\section*{Wigner $6j$ symbols as Racah polynomials}

\subsection*{Premises and conventions}

Angular momenta are non-negative integers or half-integers in units of $\hbar$, coupled with Condon--Shortley phases. A triad $(a,b,x)$ is admissible if $|a-b|\le x\le a+b$ and $a+b+x$ is an integer. Three angular momenta $a,b,c$ can be coupled to a total $d$ through the resultant $x$ of the pair $(a,b)$ or through the resultant $f$ of the pair $(b,c)$. The overlap of these two orthonormal bases is real, and it defines the $6j$ symbol:
\begin{equation}\label{def}
U=\langle (ab)x,c;d\,|\,a,(bc)f;d\rangle
=(-1)^{a+b+c+d}\sqrt{(2x+1)(2f+1)}
\begin{Bmatrix}a&b&x\\c&d&f\end{Bmatrix}.
\end{equation}
We take the four triads $(a,b,x)$, $(c,d,x)$, $(a,d,f)$, $(b,c,f)$ to be admissible and start from two theorems. The first is Racah's formula,
\begin{equation}\label{racah}
\begin{Bmatrix}a&b&x\\c&d&f\end{Bmatrix}
=\Delta(abx)\Delta(cdx)\Delta(adf)\Delta(bcf)
\sum_z\frac{(-1)^z(z+1)!}{\prod_{i=1}^4(z-\alpha_i)!\,\prod_{j=1}^3(\beta_j-z)!},
\end{equation}
\begin{equation}
\Delta(abx)=\left[\frac{(a+b-x)!\,(a-b+x)!\,(b-a+x)!}{(a+b+x+1)!}\right]^{1/2}.
\end{equation}
The $\alpha_i$ are the sums of the four triads, and the $\beta_j$ are $a+b+c+d$, $a+c+x+f$ and $b+d+x+f$. The index $z$ runs over the non-negative integers, and the reciprocal factorial of a negative integer is zero.

With $(u)_k=u(u+1)\cdots(u+k-1)$ and $(u)_0=1$, a terminating hypergeometric series is
\begin{equation}
{}_{t+1}F_t\!\left(\begin{matrix}-n,u_1,\dots,u_t\\l_1,\dots,l_t\end{matrix};y\right)
=\sum_{k=0}^n\frac{(-n)_k(u_1)_k\cdots(u_t)_k}{k!\,(l_1)_k\cdots(l_t)_k}\,y^k .
\end{equation}
It is called balanced if the sum of the lower parameters exceeds that of the upper ones by 1. The second theorem is Whipple's transformation, valid for a balanced series in which no denominator vanishes:
\begin{equation}\label{whipple}
\begin{split}
{}_4F_3\!\left(\begin{matrix}-n,u_1,u_2,u_3\\l_1,l_2,l_3\end{matrix};1\right)
={}&\frac{(l_2-u_1)_n(l_3-u_1)_n}{(l_2)_n(l_3)_n}\\
&\times{}_4F_3\!\left(\begin{matrix}-n,\;u_1,\;l_1-u_2,\;l_1-u_3\\l_1,\;1-n+u_1-l_2,\;1-n+u_1-l_3\end{matrix};1\right).
\end{split}
\end{equation}

\subsection*{Step 1. Orthogonality}

\textbf{Predict.} Fix $a,b,c,d$ and regard $U$ as a matrix with rows $x$ and columns $f$. What sum rule must the $6j$ symbols obey?

A real matrix connecting two orthonormal bases is orthogonal. In the scalar product of columns $f$ and $g$ the phases cancel. The product vanishes for $f\ne g$, so $\sqrt{(2f+1)(2g+1)}$ may be replaced by $2f+1$:
\begin{equation}\label{orth}
\sum_x(2x+1)(2f+1)
\begin{Bmatrix}a&b&x\\c&d&f\end{Bmatrix}
\begin{Bmatrix}a&b&x\\c&d&g\end{Bmatrix}=\delta_{fg}.
\end{equation}

\subsection*{Step 2. Integer coordinates}

Put $h=(a+b+c+d)/2$. Formula \eqref{racah} is unchanged when $(a,b,c,d)$ is replaced by $(b,a,d,c)$, by $(c,d,a,b)$ or by $(h-a,h-b,h-c,h-d)$, because each replacement permutes the $\alpha_i$, the $\beta_j$ and the factorials in the product of the $\Delta$'s. By combining these replacements we move the smallest of the eight numbers $a,b,c,d,h-a,h-b,h-c,h-d$ into position $c$. Without loss of generality, then,
\begin{equation}
p=a+b-c-d,\qquad q=b+d-a-c,\qquad r=a+d-b-c,\qquad N=2c
\end{equation}
are non-negative integers. We abbreviate $\sigma=p+q+r+N$.

\textbf{Predict.} How many rows and columns does $U$ have?

The inequalities $p,q,r\ge0$ give $c+d\le a+b$ and $d-c\ge|a-b|$, so $x$ runs from $d-c$ to $d+c$. They also give $b+c\le a+d$ and $b-c\ge|a-d|$, so $f$ runs from $b-c$ to $b+c$. Each takes $N+1$ values, and we label the entries $U_{sn}$ by
\begin{equation}
x=\frac{q+r}{2}+s,\qquad f=\frac{p+q}{2}+n,\qquad s,n=0,1,\dots,N.
\end{equation}
In these coordinates
\begin{equation}\label{deltas}
\begin{aligned}
\Delta(abx)^2&=\frac{(p+N-s)!\,(r+s)!\,(q+s)!}{(\sigma+s+1)!},\\
\Delta(cdx)^2&=\frac{(N-s)!\,s!\,(q+r+s)!}{(q+r+N+s+1)!}.
\end{aligned}
\end{equation}
The exchange $s\leftrightarrow n$, $p\leftrightarrow r$ turns these into $\Delta(adf)^2$ and $\Delta(bcf)^2$.

\subsection*{Step 3. The sum is a balanced series}

The $\alpha_i$ are now $\sigma+s$, $\sigma-p+s$, $\sigma+n$ and $\sigma-r+n$. The $\beta_j$ are $\sigma+N$, $\sigma+s+n$ and $\sigma+q+s+n$. Substituting $z=\sigma+s+n-k$ in \eqref{racah}, and using $a+b+c+d=\sigma+N$ in \eqref{def}, gives
\begin{equation}\label{UT}
U_{sn}=(-1)^{N+s+n}\sqrt{(2x+1)(2f+1)}\;\Delta(abx)\Delta(cdx)\Delta(adf)\Delta(bcf)\;T,
\end{equation}
\begin{equation}\label{T}
T=\sum_{k=0}^n\frac{(-1)^k(\sigma+s+n+1-k)!}
{k!\,(q+k)!\,(N-s-n+k)!\,(n-k)!\,(p+n-k)!\,(s-k)!\,(r+s-k)!}.
\end{equation}

\textbf{Predict.} Which factorials become upper parameters, and which become lower ones?

Use $(m+k)!=m!\,(m+1)_k$ and $(m-k)!=(-1)^k m!/(-m)_k$. The four decreasing factorials in the denominator supply upper parameters, and their signs cancel in pairs. The numerator supplies a lower parameter, and its sign cancels $(-1)^k$. The factorials $(q+k)!$ and $(N-s-n+k)!$ supply the other two lower parameters:
\begin{equation}\label{first}
\begin{split}
T={}&\frac{(\sigma+s+n+1)!}{q!\,(N-s-n)!\,n!\,(p+n)!\,s!\,(r+s)!}\\
&\times{}_4F_3\!\left(\begin{matrix}-n,\;-s,\;-p-n,\;-r-s\\q+1,\;N-s-n+1,\;-\sigma-s-n-1\end{matrix};1\right).
\end{split}
\end{equation}
The upper parameters add up to $-2n-2s-p-r$ and the lower ones to $1-2n-2s-p-r$, so the series is balanced.

For $s+n>N$ the second lower parameter is zero or a negative integer. In that case we shift $N$, and $\sigma$ with it, off the integers and read the factorials as gamma functions. Both \eqref{T} and the result \eqref{TR} below are continuous in $N$, so the shift can be removed at the end.

\subsection*{Step 4. The polynomial}

In \eqref{first} the variable $s$ appears in two lower parameters, which hides any polynomial dependence.

\textbf{Predict.} Which choice of $u_1$ in \eqref{whipple} removes $s$ from both?

The new lower parameters contain $u_1-l_2$ and $u_1-l_3$, so we choose $u_1=-s$ and take all parameters in the order written in \eqref{first}. The new lower parameters are $q+1$, $-N$ and $\sigma+2$. Whipple's prefactor is
\begin{equation}
\frac{(N-n+1)_n(-\sigma-n-1)_n}{(N-s-n+1)_n(-\sigma-s-n-1)_n}
=\frac{N!\,(N-s-n)!\,(\sigma+n+1)!\,(\sigma+s+1)!}{(N-n)!\,(N-s)!\,(\sigma+1)!\,(\sigma+s+n+1)!}.
\end{equation}
It cancels the two factorials in \eqref{first} that contain $s+n$, leaving
\begin{equation}\label{TR}
T=K\,\frac{(\sigma+s+1)!}{s!\,(r+s)!\,(N-s)!}\,
\frac{(\sigma+n+1)!}{n!\,(p+n)!\,(N-n)!}\,R_n,
\qquad K=\frac{N!}{q!\,(\sigma+1)!},
\end{equation}
\begin{equation}\label{R}
R_n={}_4F_3\!\left(\begin{matrix}-n,\;n+p+q+1,\;-s,\;s+q+r+1\\q+1,\;-N,\;\sigma+2\end{matrix};1\right).
\end{equation}

\textbf{Predict.} In what variable is $R_n$ a polynomial of degree $n$?

Pair the factors of the two symbols that contain $s$. Since $(j-s)(j+s+q+r+1)=j(j+q+r+1)-s(s+q+r+1)$,
\begin{equation}\label{lambda}
\begin{gathered}
(-s)_k(s+q+r+1)_k=\prod_{j=0}^{k-1}(\lambda_j-\lambda_s),\\
\lambda_s=s(s+q+r+1)=x(x+1)-(d-c)(d-c+1).
\end{gathered}
\end{equation}
Term $k$ of \eqref{R} therefore has degree $k$ in $\lambda=\lambda_s$, and hence in $x(x+1)$. The polynomial $R_n(\lambda)$ is the Racah polynomial. It satisfies $R_n(0)=1$, and its leading coefficient, read from the term $k=n$, is finite and non-zero for $n\le N$:
\begin{equation}\label{kappa}
\kappa_n=\frac{(n+p+q+1)_n}{(q+1)_n(-N)_n(\sigma+2)_n}.
\end{equation}

\subsection*{Step 5. The weight}

\textbf{Predict.} Does the factor multiplying $R_n$ in $U_{sn}$ separate into a function of $s$ and a function of $n$?

It does, because each factor in \eqref{deltas} and each prefactor in \eqref{TR} contains at most one of the two indices. Collecting them under a square root in \eqref{UT} gives the central result,
\begin{equation}\label{main}
U_{sn}=(-1)^{N+s+n}K\sqrt{w(s)\,v(n)}\;R_n(\lambda_s),
\end{equation}
\begin{equation}\label{weights}
\begin{aligned}
w(s)&=(2s+q+r+1)\frac{(p+N-s)!\,(q+s)!\,(q+r+s)!\,(\sigma+s+1)!}{s!\,(r+s)!\,(N-s)!\,(q+r+N+s+1)!},\\
v(n)&=(2n+p+q+1)\frac{(r+N-n)!\,(q+n)!\,(p+q+n)!\,(\sigma+n+1)!}{n!\,(p+n)!\,(N-n)!\,(p+q+N+n+1)!}.
\end{aligned}
\end{equation}
Both functions are positive. The sum rule \eqref{orth} becomes the orthogonality of polynomials on the $N+1$ distinct points $\lambda_s$:
\begin{equation}\label{orthR}
\sum_{s=0}^N w(s)\,R_n(\lambda_s)R_m(\lambda_s)=\frac{\delta_{nm}}{K^2v(n)}.
\end{equation}

\subsection*{Step 6. The recurrence and the moments}

\textbf{Predict.} The polynomials $R_0,\dots,R_N$ form a basis for functions on these points. How many of them occur in the expansion of $\lambda R_n$?

The coefficient of $R_m$ is proportional to $\sum_s w\,\lambda_sR_nR_m$. It vanishes for $m<n-1$, because $\lambda R_m$ then has degree below $n$, and for $m>n+1$ by the same argument with $n$ and $m$ exchanged. At most three terms remain. Their coefficients add up to zero, as evaluation at $\lambda_0=0$ shows:
\begin{equation}\label{rec}
\lambda R_n=-A_nR_{n+1}+(A_n+C_n)R_n-C_nR_{n-1},\qquad C_0=A_N=0.
\end{equation}
For $n<N$ both sides have degree at most $N$ and agree at $N+1$ points, so they are the same polynomial. Comparing leading coefficients gives $A_n=-\kappa_n/\kappa_{n+1}$, that is,
\begin{equation}\label{A}
A_n=\frac{(N-n)(n+q+1)(n+p+q+1)(n+\sigma+2)}{(2n+p+q+1)(2n+p+q+2)}.
\end{equation}
To find $C_n$, evaluate $\sum_s w\,\lambda_sR_nR_{n-1}$ twice, applying \eqref{rec} first to $R_n$ and then to $R_{n-1}$. By \eqref{orthR} the results agree if $C_n/v(n-1)=A_{n-1}/v(n)$. Inserting \eqref{weights} gives, for $n\ge1$,
\begin{equation}\label{C}
C_n=\frac{n(n+p)(r+N+1-n)(n+p+q+N+1)}{(2n+p+q)(2n+p+q+1)}.
\end{equation}
Multiply \eqref{rec} by the prefactor in \eqref{main} and use $v(n)/v(n+1)=C_{n+1}/A_n$. The alternating phase reverses the two minus signs, and the recurrence for the normalised $6j$ symbols follows:
\begin{equation}\label{recU}
\lambda_sU_{sn}=\sqrt{A_nC_{n+1}}\,U_{s,n+1}+(A_n+C_n)U_{sn}+\sqrt{A_{n-1}C_n}\,U_{s,n-1}.
\end{equation}
Terms with a column index outside $0,\dots,N$ are absent.

\textbf{Predict.} The numbers $U_{s0}^2=K^2v(0)w(s)$ add up to 1. What are the mean and variance of $\lambda_s$ in this distribution?

For $n=0$, equation \eqref{recU} reads $(\lambda_s-A_0)U_{s0}=\sqrt{A_0C_1}\,U_{s1}$. Multiplying by $U_{s0}$ and summing gives the mean, while squaring and summing gives the variance:
\begin{equation}\label{moments}
\sum_sU_{s0}^2\,\lambda_s=A_0,\qquad \sum_sU_{s0}^2\,(\lambda_s-A_0)^2=A_0C_1.
\end{equation}

\subsection*{Step 7. The Hahn limit}

Let $r\to\infty$ at fixed $p,q,N,s,n$. Then $a,d,x$ grow, while their differences and $b,c,f$ stay fixed.

\textbf{Predict.} Which two parameters of \eqref{R} drop out?

The ratio $(s+q+r+1)_k/(\sigma+2)_k$ tends to 1. The sum is finite, so the limit can be taken term by term, and it gives the Hahn polynomial
\begin{equation}\label{hahn}
R_n\to Q_n(s)={}_3F_2\!\left(\begin{matrix}-n,\;n+p+q+1,\;-s\\q+1,\;-N\end{matrix};1\right).
\end{equation}
Write $\sim$ for a ratio tending to 1. From $(r+m)!/(r+m')!\sim r^{m-m'}$ we obtain $w\sim r^{p+q+1}w_H$ and $K^2v\sim r^{-p-q-1}v_H$, where
\begin{equation}
\begin{aligned}
w_H(s)&=\frac{(q+s)!\,(p+N-s)!}{s!\,(N-s)!},\\
v_H(n)&=\left(\frac{N!}{q!}\right)^2\frac{(2n+p+q+1)\,(q+n)!\,(p+q+n)!}{n!\,(p+n)!\,(N-n)!\,(p+q+N+n+1)!}.
\end{aligned}
\end{equation}
The powers of $r$ cancel in \eqref{orthR}, leaving $\sum_s w_HQ_nQ_m=\delta_{nm}/v_H(n)$.

To identify the limit of $U_{sn}$, return to \eqref{UT} and \eqref{T}. For every $k$ the ratio $(\sigma+s+n+1-k)!/(r+s-k)!$ behaves as $r^{p+q+N+n+1}$. The $r$-dependent factors in front of $T$ supply the reciprocal power, so
\begin{equation}\label{cgsum}
\begin{split}
U_{sn}\to{}&\sqrt{2f+1}\,\Delta(bcf)\sqrt{(q+s)!\,(p+N-s)!\,(N-s)!\,s!\,(q+n)!\,(p+n)!}\\
&\times\sum_k\frac{(-1)^{N-s-n+k}}{k!\,(q+k)!\,(N-s-n+k)!\,(n-k)!\,(p+n-k)!\,(s-k)!}.
\end{split}
\end{equation}
Set $m_b=x-a$, $m_c=d-x$ and $M=d-a$. The six factorials under the root are then $(b\pm m_b)!$, $(c\pm m_c)!$ and $(f\pm M)!$. With $N-s-n+k$ as summation index, \eqref{cgsum} is Racah's formula for a Clebsch--Gordan coefficient. Equating the two forms of the limit gives
\begin{equation}\label{cg}
\lim_{r\to\infty}U_{sn}=\langle b\,m_b\,c\,m_c|f\,M\rangle
=(-1)^{N+s+n}\sqrt{w_H(s)\,v_H(n)}\;Q_n(s).
\end{equation}

The recoupling coefficients approach their Clebsch--Gordan limits with an error that falls as $1/r$ at large $r$, so the four curves in the figure become parallel straight lines on logarithmic axes. Each curve is the absolute difference between \eqref{main} and \eqref{cg} for one entry of the column $n=1$, at fixed $p=4$, $q=2$ and $N=3$. Between integer values of $r$ the factorials are read as gamma functions.

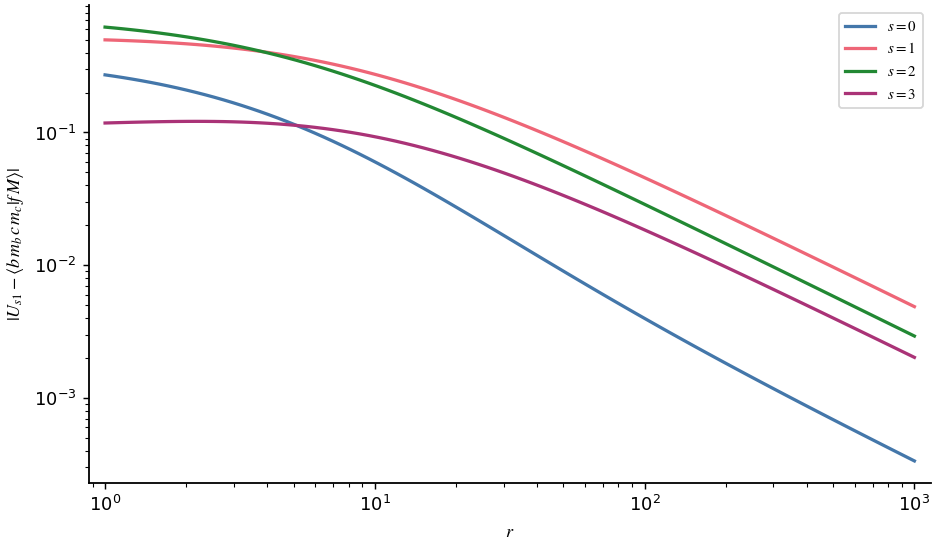

\subsection*{Step 8. The Jacobi limit}

Now let $N\to\infty$ in \eqref{hahn}, with $s/N\to y$ in $[0,1]$ and $p,q,n$ fixed.

\textbf{Predict.} What replaces $(-s)_k/(-N)_k$, and what replaces the weight?

The ratio tends to $y^k$, which produces the hypergeometric series defining the Jacobi polynomial:
\begin{equation}
Q_n\to{}_2F_1\!\left(\begin{matrix}-n,\;n+p+q+1\\q+1\end{matrix};y\right)
=\frac{n!}{(q+1)_n}P_n^{(q,p)}(1-2y).
\end{equation}
The weight $w_H=(s+1)_q(N-s+1)_p$, divided by $N^{p+q}$, tends to $y^q(1-y)^p$. These are limits of polynomials of fixed degree in $s/N$, so they are uniform. The Hahn orthogonality sum, divided by $N^{p+q+1}$, thus converges as a Riemann sum. In $v_H$ we use $(N!)^2/[(N-n)!\,(p+q+N+n+1)!]\sim N^{-p-q-1}$ and find
\begin{equation}
\int_0^1y^q(1-y)^pP_n^{(q,p)}(1-2y)P_m^{(q,p)}(1-2y)\,dy
=\frac{(q+n)!\,(p+n)!\;\delta_{nm}}{(2n+p+q+1)\,n!\,(p+q+n)!}.
\end{equation}

\subsection*{Illustration: hyperfine strengths of the Cs D$_2$ line}

We model the line with assumed quantum numbers: nuclear spin $I=3.5$, and electronic angular momenta $J=0.5$ in the lower level and $J'=1.5$ in the upper level. The hyperfine states are taken to be pure coupled states with totals $F$ and $F'$. The electric dipole operator has rank 1 and commutes with the nuclear spin.

Define the strength of $F\to F'$ as the squared dipole matrix element summed over sublevels and polarisations. By the Wigner--Eckart theorem for an operator acting on one part of a coupled system, it is proportional to $(2F+1)(2F'+1)$ times the square of the $6j$ symbol below. Normalising with \eqref{orth}, the fraction of the strength from $F$ that goes to $F'$ is
\begin{equation}
S_{FF'}=(2F'+1)(2J+1)\begin{Bmatrix}I&J'&F'\\1&F&J\end{Bmatrix}^2 .
\end{equation}

\textbf{Predict.} Which degree $n$ describes this line?

Here $(a,b,c,d)=(I,J',1,F)$, $x=F'$ and $f=J$. Hence $N=2$ and $s=F'-F+1$, and $J=J'-1$ gives $n=0$. The fractions are the normalised Racah weight itself, $S_{FF'}=K^2v(0)w(s)$, and \eqref{weights} yields:

\begin{center}
\begin{tabular}{ccccc}
\hline
$F$ & $(p,q,r)$ & $F'=F-1$ & $F'=F$ & $F'=F+1$\\
\hline
3 & $(1,0,4)$ & 0.3571 & 0.3750 & 0.2679\\
4 & $(0,1,5)$ & 0.0972 & 0.2917 & 0.6111\\
\hline
\end{tabular}
\end{center}

Let the upper level be split by an interaction $\nu_0\,\mathbf I\cdot\mathbf J'$ in frequency units, with an assumed constant $\nu_0$ of 50 MHz. Its shifts are $\nu_{F'}=\tfrac12\nu_0[F'(F'+1)-I(I+1)-J'(J'+1)]$.

\textbf{Predict.} Can the strength-weighted mean and standard deviation of these shifts be found without the table?

By \eqref{lambda}, $F'(F'+1)=F(F-1)+\lambda_s$, so the shift is linear in $\lambda_s$ and \eqref{moments} applies:
\begin{equation}
\bar\nu=\frac{\nu_0}{2}\bigl[F(F-1)+A_0-I(I+1)-J'(J'+1)\bigr],\qquad
\delta\nu=\frac{\nu_0}{2}\sqrt{A_0C_1}.
\end{equation}
For $F=3$, equations \eqref{A} and \eqref{C} give $A_0=6.000$ and $C_1=5.000$, so the model has a mean shift of -187.5 MHz and a standard deviation of 136.9 MHz. For $F=4$ they give $A_0=13.333$ and $C_1=2.917$, so the model has a mean shift of 145.8 MHz and a standard deviation of 155.9 MHz.